\section{Device, conventions and premises}

In an n-channel transistor whose body has no contact, the holes created by impact ionisation at the drain leave through the source junction. To do so they forward-bias that junction. The forward bias raises the potential of the channel and with it the current that creates the holes. We derive the subthreshold swing that results from this loop in a thin silicon-on-insulator film. The electrostatics, the channel current and the hole balance are found separately and then combined.

The film has thickness $t_b$, permittivity $\varepsilon_b$ and a uniform density $N_A$ of ionised acceptors. It lies between a gate oxide of thickness $t_{ox}$ and a buried oxide of thickness $t_{box}$, both of permittivity $\varepsilon_{ox}$. The three capacitances per unit area are
\begin{equation}
C_{ox}=\frac{\varepsilon_{ox}}{t_{ox}},\qquad C_b=\frac{\varepsilon_b}{t_b},\qquad C_{box}=\frac{\varepsilon_{ox}}{t_{box}} .
\end{equation}
The channel has width $W$ and length $L$. The coordinate $z$ runs from the front interface, $z=0$, to the back interface, $z=t_b$.

All voltages are measured from the source: $V_G$ on the gate, $V_D>0$ on the drain and $V_{sub}$ on the substrate below the buried oxide. The electrostatic potential $\psi(z)$ is zero where the intrinsic level coincides with the Fermi level of the source. Its values at the front and back interfaces are $\psi_f$ and $\psi_b$. The body voltage $V_B$ is the quasi-Fermi potential of the holes, so it is also the forward bias of the body--source junction. The elementary charge is $q$, the intrinsic carrier density is $N_i$, and the thermal voltage is $v_t=k_BT/q$.

The subthreshold swing is the gate voltage needed per decade of drain current $I_D$, at fixed $V_D$ and $V_{sub}$:
\begin{equation}
S=\frac{dV_G}{d\log_{10}I_D}=\ln(10)\,\frac{dV_G}{d\ln I_D}.
\label{eq:Sdef}
\end{equation}
A current proportional to $\exp(V_G/v_t)$ has the swing
\begin{equation}
S_T=\ln(10)\,v_t ,
\end{equation}
which we call the thermal limit. The model consists of seven premises.

\begin{description}
\item[P1, electrostatics.] The channel is long, so the potential under the gate obeys the one-dimensional Poisson equation. The interior of the film is depleted. The transistor is in weak inversion, meaning that the electron charge is omitted from that equation. There are no interface traps, the oxides carry no current, and the temperature is uniform.
\item[P2, electrons.] The electrons obey Boltzmann statistics and move with a constant diffusion coefficient $D$ in a sheet of fixed effective thickness $t_e$ at the front interface. This sheet carries the whole electron current from source to drain, so the model has no separate bipolar path.
\item[P3, holes.] The holes obey Boltzmann statistics and are stored in a sheet of fixed effective thickness $t_h$ at the back interface. Their quasi-Fermi potential $V_B$ is uniform.
\item[P4, accumulation.] The substrate bias accumulates the back interface. We take the limit in which the capacitance of the hole sheet is infinitely larger than $C_b+C_{box}$. Section~\ref{sec:finite} lifts this premise.
\item[P5, multiplication.] Each channel electron that enters the high-field region at the drain creates on average $M-1$ electron--hole pairs. The factor $M>1$ is set by $V_D$ and is independent of the gate voltage, the body voltage and the current. All these holes reach the body, and there is no other supply of holes.
\item[P6, source junction.] Holes leave the body through the source junction, following a diode law with saturation current $I_s$ and ideality factor $m>0$. Both are constants.
\item[P7, steady state.] At each gate voltage the stored hole charge is constant in time. Section~\ref{sec:stab} examines small departures from this state.
\end{description}

\section{Electrostatics of the depleted film}

By P1 the charge density inside the film is $-qN_A$, so Poisson's equation reads $d^2\psi/dz^2=qN_A/\varepsilon_b$. The solution that takes the values $\psi_f$ and $\psi_b$ at the two interfaces is
\begin{equation}
\psi(z)=\psi_f+(\psi_b-\psi_f)\frac{z}{t_b}-\frac{qN_A}{2\varepsilon_b}\,z\,(t_b-z).
\label{eq:profile}
\end{equation}
Let $Q_A=qN_At_b$ be the magnitude of the acceptor charge per unit area. The field $E=-d\psi/dz$ just inside the two interfaces is then given by
\begin{equation}
\varepsilon_bE(0)=C_b(\psi_f-\psi_b)+\frac{Q_A}{2},\qquad
\varepsilon_bE(t_b)=C_b(\psi_f-\psi_b)-\frac{Q_A}{2}.
\end{equation}

The voltage across the gate oxide is $V_G-\Phi_f-\psi_f$, where the constant $\Phi_f$ collects the work-function difference and any fixed oxide charge. With the electron charge omitted, Gauss's law at the front interface gives
\begin{equation}
C_{ox}(V_G-\Phi_f-\psi_f)=C_b(\psi_f-\psi_b)+\frac{Q_A}{2}.
\end{equation}
Dividing by $C_{ox}$ and collecting terms, we obtain
\begin{equation}
V_G=\Phi_f+\frac{Q_A}{2C_{ox}}+n\,\psi_f-(n-1)\,\psi_b ,
\qquad n=1+\frac{C_b}{C_{ox}} .
\label{eq:front}
\end{equation}
The number $n>1$ is the bulk-like slope factor. It equals $dV_G/d\psi_f$ when the potential at the far edge of the depleted layer is held fixed. The same capacitance ratio appears in the coefficient of $\psi_b$, which is therefore $n-1$.

At the back interface the displacement jumps by the hole charge per unit area, $Q_p$. With $\Phi_b$ the constant offset of the substrate, Gauss's law and P3 give
\begin{equation}
C_{box}(\psi_b+\Phi_b-V_{sub})=C_b(\psi_f-\psi_b)-\frac{Q_A}{2}+Q_p ,
\label{eq:back}
\end{equation}
\begin{equation}
Q_p=qN_it_h\exp\!\left(\frac{V_B-\psi_b}{v_t}\right).
\end{equation}
The second relation has the differential $dQ_p=C_p\,(dV_B-d\psi_b)$, where $C_p=Q_p/v_t$ is the capacitance of the hole sheet. Differentiating Eq.~\eqref{eq:back} at fixed $V_{sub}$ yields
\begin{equation}
C_{box}\,d\psi_b=C_b\,(d\psi_f-d\psi_b)+C_p\,(dV_B-d\psi_b),
\end{equation}
and solving for $d\psi_b$ gives
\begin{equation}
d\psi_b=\frac{C_b\,d\psi_f+C_p\,dV_B}{C_b+C_{box}+C_p}.
\label{eq:dpsib}
\end{equation}

In the limit of P4 this becomes $d\psi_b=dV_B$. The back potential is pinned to the body voltage and differs from it by a constant. Absorbing all constants of Eq.~\eqref{eq:front} into one voltage $V_0$, we have
\begin{equation}
V_G=V_0+n\,\psi_f-(n-1)\,V_B .
\label{eq:divider}
\end{equation}
This is a capacitive divider. The front potential follows the gate with weight $1/n$ and the body with weight $(n-1)/n$, and the two weights add up to one.

\section{The channel current}

By P2 the magnitude of the electron charge per unit area at the source end is
\begin{equation}
Q_s=qN_it_e\exp(\psi_f/v_t).
\end{equation}
At the drain end the electron quasi-Fermi potential is higher by $V_D$, so the charge there is $Q_d=Q_s\exp(-V_D/v_t)$. By P1 the potential does not vary along the channel, and the electrons move by diffusion. Continuity of the current then makes the charge gradient constant and equal in magnitude to $(Q_s-Q_d)/L$. The channel current before multiplication is $I=WD(Q_s-Q_d)/L$, that is,
\begin{equation}
I=I_0\exp\!\left(\frac{\psi_f}{v_t}\right),\qquad
I_0=\frac{W}{L}\,qDN_it_e\left(1-e^{-V_D/v_t}\right).
\label{eq:channel}
\end{equation}
At fixed drain voltage $I_0$ is a constant. Substituting $\psi_f=v_t\ln(I/I_0)$ into Eq.~\eqref{eq:divider} gives the gate voltage needed for a given current and body voltage:
\begin{equation}
V_G=V_0+n\,v_t\ln\frac{I}{I_0}-(n-1)\,V_B .
\label{eq:VGIB}
\end{equation}

The drain collects the channel electrons together with those created by impact ionisation, so $I_D=MI$. Because $M$ is constant by P5,
\begin{equation}
d\ln I_D=d\ln I .
\label{eq:dlog}
\end{equation}
If a contact held $V_B$ fixed, Eqs.~\eqref{eq:Sdef}, \eqref{eq:VGIB} and \eqref{eq:dlog} would give $S=nS_T$. This tied-body swing is the reference against which the feedback is measured.

\section{Hole balance of the floating body}

Without a contact, the body voltage is set by conservation of holes. Impact ionisation supplies the current $(M-1)I$ by P5, and the source junction removes a diode current by P6. The stored charge therefore obeys
\begin{equation}
WL\,\frac{dQ_p}{dt}=(M-1)\,I-I_s\left[\exp\!\left(\frac{V_B}{m v_t}\right)-1\right].
\label{eq:rate}
\end{equation}
In the steady state of P7 the right-hand side vanishes. The source then carries the electron current $I$ and the hole current $(M-1)I$. Their sum equals the drain current $MI$, as Kirchhoff's current law requires.

We measure the supply of holes in units of the saturation current by defining
\begin{equation}
x=\frac{(M-1)\,I}{I_s}=\frac{I}{I_x},\qquad I_x=\frac{I_s}{M-1}.
\label{eq:x}
\end{equation}
The steady-state balance reads $\exp(V_B/mv_t)=1+x$, and so
\begin{equation}
V_B=m\,v_t\ln(1+x).
\label{eq:VB}
\end{equation}

The crossover current $I_x$ is constant, again because $M$ is. Hence $d\ln x=d\ln I$, and by Eq.~\eqref{eq:channel} both equal $d\psi_f/v_t$. Since $d\ln(1+x)=[x/(1+x)]\,d\ln x$, differentiation of Eq.~\eqref{eq:VB} gives
\begin{equation}
dV_B=m f\,d\psi_f ,\qquad f=\frac{x}{1+x}.
\label{eq:dVB}
\end{equation}
The fraction $f$ rises from zero to one as the current passes through $I_x$. Far below $I_x$ the body stays at the source potential. Far above $I_x$ it rises by $m$ volts for each volt of front potential.

\section{The swing}

Inserting Eq.~\eqref{eq:VB} into Eq.~\eqref{eq:VGIB} eliminates the body voltage. With $I=xI_x$ the transfer characteristic takes the closed form
\begin{equation}
V_G=V_*+v_t\left[\,n\ln x-m(n-1)\ln(1+x)\,\right],
\label{eq:transfer}
\end{equation}
where $V_*=V_0+nv_t\ln(I_x/I_0)$. The voltage $V_*$ is the gate voltage at which a transistor with its body tied to the source would carry the channel current $I_x$.

We differentiate with respect to $\ln x$ and use $d\ln x=d\ln I_D$ in the definition \eqref{eq:Sdef}. The swing at any current is
\begin{equation}
S=\ln(10)\,v_t\left[\,n-m(n-1)\,\frac{x}{1+x}\,\right].
\label{eq:Sx}
\end{equation}
It starts from the tied-body value $nS_T$ at small $x$ and decreases monotonically as the current grows. In the limit of strong feedback, $x\to\infty$, it tends to
\begin{equation}
\boxed{\,S_\infty=\ln(10)\,v_t\,\bigl[\,n-m(n-1)\,\bigr]\,}
\label{eq:result}
\end{equation}
This is the subthreshold swing under floating-body feedback. Subtracting it from Eq.~\eqref{eq:Sx} gives the remainder at finite current,
\begin{equation}
S-S_\infty=S_T\,\frac{m(n-1)}{1+x}.
\label{eq:remainder}
\end{equation}
Equation~\eqref{eq:result} thus describes the range of currents in which P1 to P7 hold and $(M-1)I\gg I_s$. By Eq.~\eqref{eq:VB}, the last condition is the same as $\exp(V_B/mv_t)\gg1$.

The multiplication factor does not appear in $S_\infty$. To see where it enters, replace $\ln(1+x)$ by $\ln x$ in the strong-feedback limit and write Eq.~\eqref{eq:VGIB} as
\begin{equation}
V_G=V_0+v_t\bigl[n-m(n-1)\bigr]\ln\frac{I}{I_0}-m(n-1)\,v_t\ln\frac{(M-1)I_0}{I_s}.
\end{equation}
Both $M$ and $I_s$ are confined to the last term, which is independent of the current. A tenfold increase of $M-1$ lowers the gate voltage for a given channel current by $m(n-1)S_T$ and leaves the slope unchanged. By Eq.~\eqref{eq:x} it also lowers the crossover current by one decade.

\section{Dependence on the ideality factor}

Subtracting the thermal limit from Eq.~\eqref{eq:Sx} gives
\begin{equation}
S-S_T=S_T\,(n-1)(1-mf).
\label{eq:compare}
\end{equation}
Since $n>1$, the sign of this difference is the sign of $1-mf$. Three cases follow.

\paragraph{Ideal junction, $m=1$.}
Here $S_\infty=S_T$ for every $n$, and because $f<1$ the swing approaches this value from above. In the limit $f\to1$, Eq.~\eqref{eq:dVB} gives $dV_B=d\psi_f$, so the front and back potentials move together. By Eq.~\eqref{eq:profile} the whole potential profile then shifts rigidly, and the field in the film does not change. By Gauss's law the voltage across the gate oxide does not change either. The full gate increment appears in $\psi_f$, which is why $n$ cancels.

\paragraph{Non-ideal junction, $m>1$.}
The swing falls below the thermal limit when $mf>1$, that is, when
\begin{equation}
x>\frac{1}{m-1}.
\end{equation}
This threshold is independent of $n$. Above it the body voltage rises faster than the front potential, and Eqs.~\eqref{eq:divider} and \eqref{eq:dVB} give
\begin{equation}
\frac{d\psi_f}{dV_G}=\frac{1}{n-m(n-1)f},
\label{eq:gain}
\end{equation}
which exceeds one as long as the denominator is positive. The current still rises by one decade for each $S_T$ of front potential, as Eq.~\eqref{eq:channel} demands. The steeper characteristic comes from voltage gain between the gate and the channel.

\paragraph{Critical ideality and beyond.}
The bracket in Eq.~\eqref{eq:result} vanishes at
\begin{equation}
m_c=\frac{n}{n-1}=1+\frac{C_{ox}}{C_b}.
\label{eq:mc}
\end{equation}
For $m<m_c$ the swing is positive at every current, so each gate voltage has a single steady state. At $m=m_c$, Eqs.~\eqref{eq:transfer} and \eqref{eq:Sx} reduce to
\begin{equation}
V_G=V_*-n\,v_t\ln\!\left(1+\frac1x\right),\qquad S=\frac{nS_T}{1+x}.
\end{equation}
The swing tends to zero with increasing current, and the characteristic becomes vertical as $V_G$ approaches $V_*$ from below.

For $m>m_c$ the swing passes through zero at a finite current, where $f=m_c/m$, or
\begin{equation}
x=x_f=\frac{m_c}{m-m_c}.
\label{eq:fold}
\end{equation}
The function $V_G(x)$ has its maximum there and decreases without bound on both sides. Below that maximum Eq.~\eqref{eq:transfer} has two solutions for each gate voltage, one with positive and one with negative swing. Above it the model has no steady state in weak inversion.

The plot below shows the swing of Eq.~\eqref{eq:Sx} against $x$ for four ideality factors, with $n=1.5$ and $T=300$~K, so that $m_c=3$. All curves start from the tied-body value $nS_T=89.3$~mV per decade; the one for $m=1$ approaches the thermal limit $S_T=59.5$~mV per decade from above, while the one for $m=2$ crosses it at $x=1$. At $m=m_c$ the swing tends to zero, and for $m=4$ it changes sign at $x_f=3$.

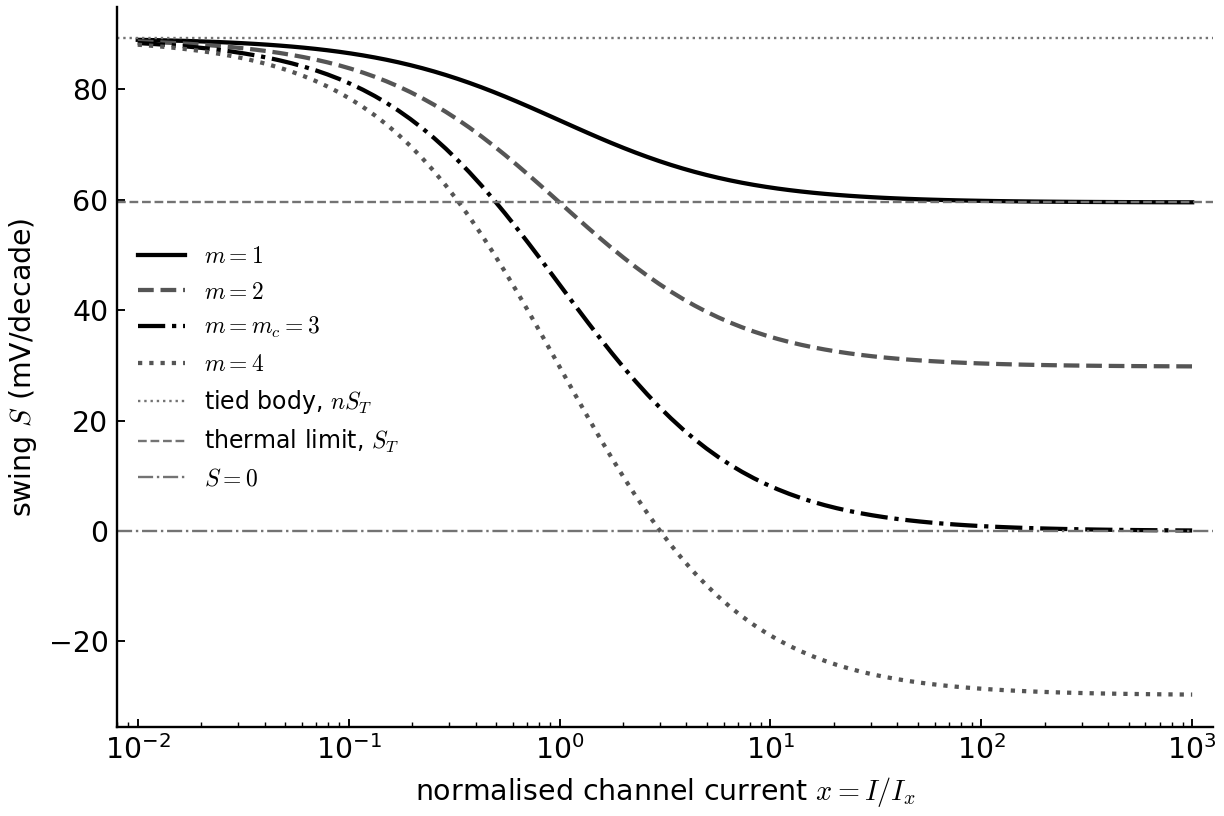

\section{Loop gain and stability}
\label{sec:stab}

The same result can be written in terms of a loop gain. An increment of $\psi_f$ raises the body voltage by $mf$ times that increment, according to Eq.~\eqref{eq:dVB}. At fixed gate voltage, Eq.~\eqref{eq:divider} returns the fraction $(n-1)/n$ of this rise to $\psi_f$. One passage round the loop therefore multiplies the increment by
\begin{equation}
G=\frac{n-1}{n}\,mf=\frac{m}{m_c}\,f ,
\label{eq:G}
\end{equation}
and Eq.~\eqref{eq:Sx} becomes
\begin{equation}
S=nS_T\,(1-G).
\label{eq:SG}
\end{equation}
At fixed $V_B$ a gate increment $dV_G$ would raise $\psi_f$ by $dV_G/n$. In the steady state with $G<1$ the loop multiplies this by $1+G+G^2+\dots=1/(1-G)$, in agreement with Eq.~\eqref{eq:gain}.

To test the stability of a steady state, we hold $V_G$ fixed and displace the body voltage by a small amount $\delta V_B$. We take the electron current to follow $\psi_f$ without delay. By Eq.~\eqref{eq:divider} the front potential changes by $\delta\psi_f=[(n-1)/n]\,\delta V_B$, and by P4 the back potential changes by $\delta V_B$. Equation~\eqref{eq:back} then gives the change of the stored charge:
\begin{equation}
WL\,\delta Q_p=C_B\,\delta V_B,\qquad C_B=WL\left(C_{box}+\frac{C_b}{n}\right)>0 .
\end{equation}

The hole supply, which equals $I_sx$, changes by $I_sx\,\delta\psi_f/v_t$. The diode current changes by $I_s(1+x)\,\delta V_B/(mv_t)$. To first order Eq.~\eqref{eq:rate} becomes
\begin{equation}
C_B\,\frac{d\,\delta V_B}{dt}
=\frac{I_s}{v_t}\left[\frac{n-1}{n}\,x-\frac{1+x}{m}\right]\delta V_B
=-\frac{I_s(1+x)}{m v_t}\,(1-G)\,\delta V_B .
\end{equation}
For $G<1$ the displacement decays exponentially with the time constant
\begin{equation}
\tau=\frac{m\,v_t\,C_B}{I_s\,(1+x)(1-G)},
\end{equation}
and for $G>1$ it grows. By Eq.~\eqref{eq:SG}, states with positive swing are therefore stable and states with negative swing are unstable. A stepped gate sweep realises P7 when each step is held for many times $\tau$. 

\section{A hole sheet of finite capacitance}
\label{sec:finite}

Equations~\eqref{eq:front}, \eqref{eq:dpsib}, \eqref{eq:channel} and \eqref{eq:dVB} were obtained without P4, so they also give the swing when $C_p$ is finite. Equations~\eqref{eq:front} and \eqref{eq:channel} give $S=S_T\,[\,n-(n-1)\,d\psi_b/d\psi_f\,]$. Inserting $dV_B=mf\,d\psi_f$ into Eq.~\eqref{eq:dpsib} supplies the derivative, with the result
\begin{equation}
S=S_T\left[\,n-(n-1)\,\frac{C_b+mf\,C_p}{C_b+C_{box}+C_p}\,\right],
\label{eq:general}
\end{equation}
where $C_p$ is taken at the operating point. For $C_p\to\infty$ this returns Eq.~\eqref{eq:Sx}. For $C_p\to0$ the back interface is depleted as well, and
\begin{equation}
S=S_T\left[\,1+\frac{C_b\,C_{box}}{C_{ox}\,(C_b+C_{box})}\,\right].
\end{equation}
This expression contains neither $m$ nor $x$, so in the model the feedback acts through the stored holes and disappears with them.

The swing in Eq.~\eqref{eq:general} lies below the thermal limit when the fraction exceeds one, which requires $(mf-1)\,C_p>C_{box}$. An ideal junction cannot meet this condition. For $m=1$ and strong feedback the swing is
\begin{equation}
S=S_T\left[\,1+\frac{(n-1)\,C_{box}}{C_b+C_{box}+C_p}\,\right].
\label{eq:finite1}
\end{equation}

\section{Numerical illustration}

Take $n=1.5$ and $m=1$ at $T=300$~K. This slope factor belongs, for example, to a model film with assumed thickness 12~nm and assumed relative permittivity 12, under a gate oxide with assumed thickness 2~nm and assumed relative permittivity 4.

The thermal voltage is 25.85~mV, so the thermal limit is $S_T=59.5$~mV per decade. With the body tied, the swing is $nS_T=89.3$~mV per decade. With the body floating, the loop gain of Eq.~\eqref{eq:G} tends to $G=0.333$, and Eq.~\eqref{eq:result} gives
\begin{equation}
S_\infty=59.5\ \mathrm{mV/decade},
\end{equation}
which is the thermal limit. The critical ideality is $m_c=3.0$. Since $m$ is below this value, the steady state is stable at every current.

To place the crossover on a current scale, we assume $M=1.01$ and $I_s=0.01$~pA, so that $I_x=1$~pA. Equations~\eqref{eq:VB}, \eqref{eq:transfer} and \eqref{eq:Sx}, with $I_D=MxI_x$, give the following values for the model.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $I_D$ (pA) & $V_B$ (mV) & $V_G-V_*$ (mV) & $S$ (mV/decade) \\
\hline
0.01 & 0.0101 & 0.3 & $-178.7$ & 89.0 \\
0.1 & 0.101 & 2.5 & $-90.5$ & 86.6 \\
1 & 1.01 & 17.9 & $-9.0$ & 74.4 \\
10 & 10.1 & 62.0 & $58.3$ & 62.2 \\
100 & 101 & 119.3 & $118.9$ & 59.8 \\
\hline
\end{tabular}
\end{center}

At the crossover, $x=1$, the swing lies halfway between the tied-body value and the thermal limit. By Eq.~\eqref{eq:remainder} it comes within 1\% of the thermal limit at $x=49$, where the body voltage is 101~mV.

If P4 is lifted, with an assumed buried oxide of 10~nm and an assumed hole-sheet capacitance $C_p=10\,C_b$ at the operating point, Eq.~\eqref{eq:finite1} gives a strong-feedback swing of 60.6~mV per decade, which is 1.0~mV per decade above the thermal limit. With P4 in force, feedback through the ideal junction lowers the swing from 89.3 towards 59.5~mV per decade, and so removes in the limit the whole excess of 29.8~mV per decade caused by the bulk-like slope factor.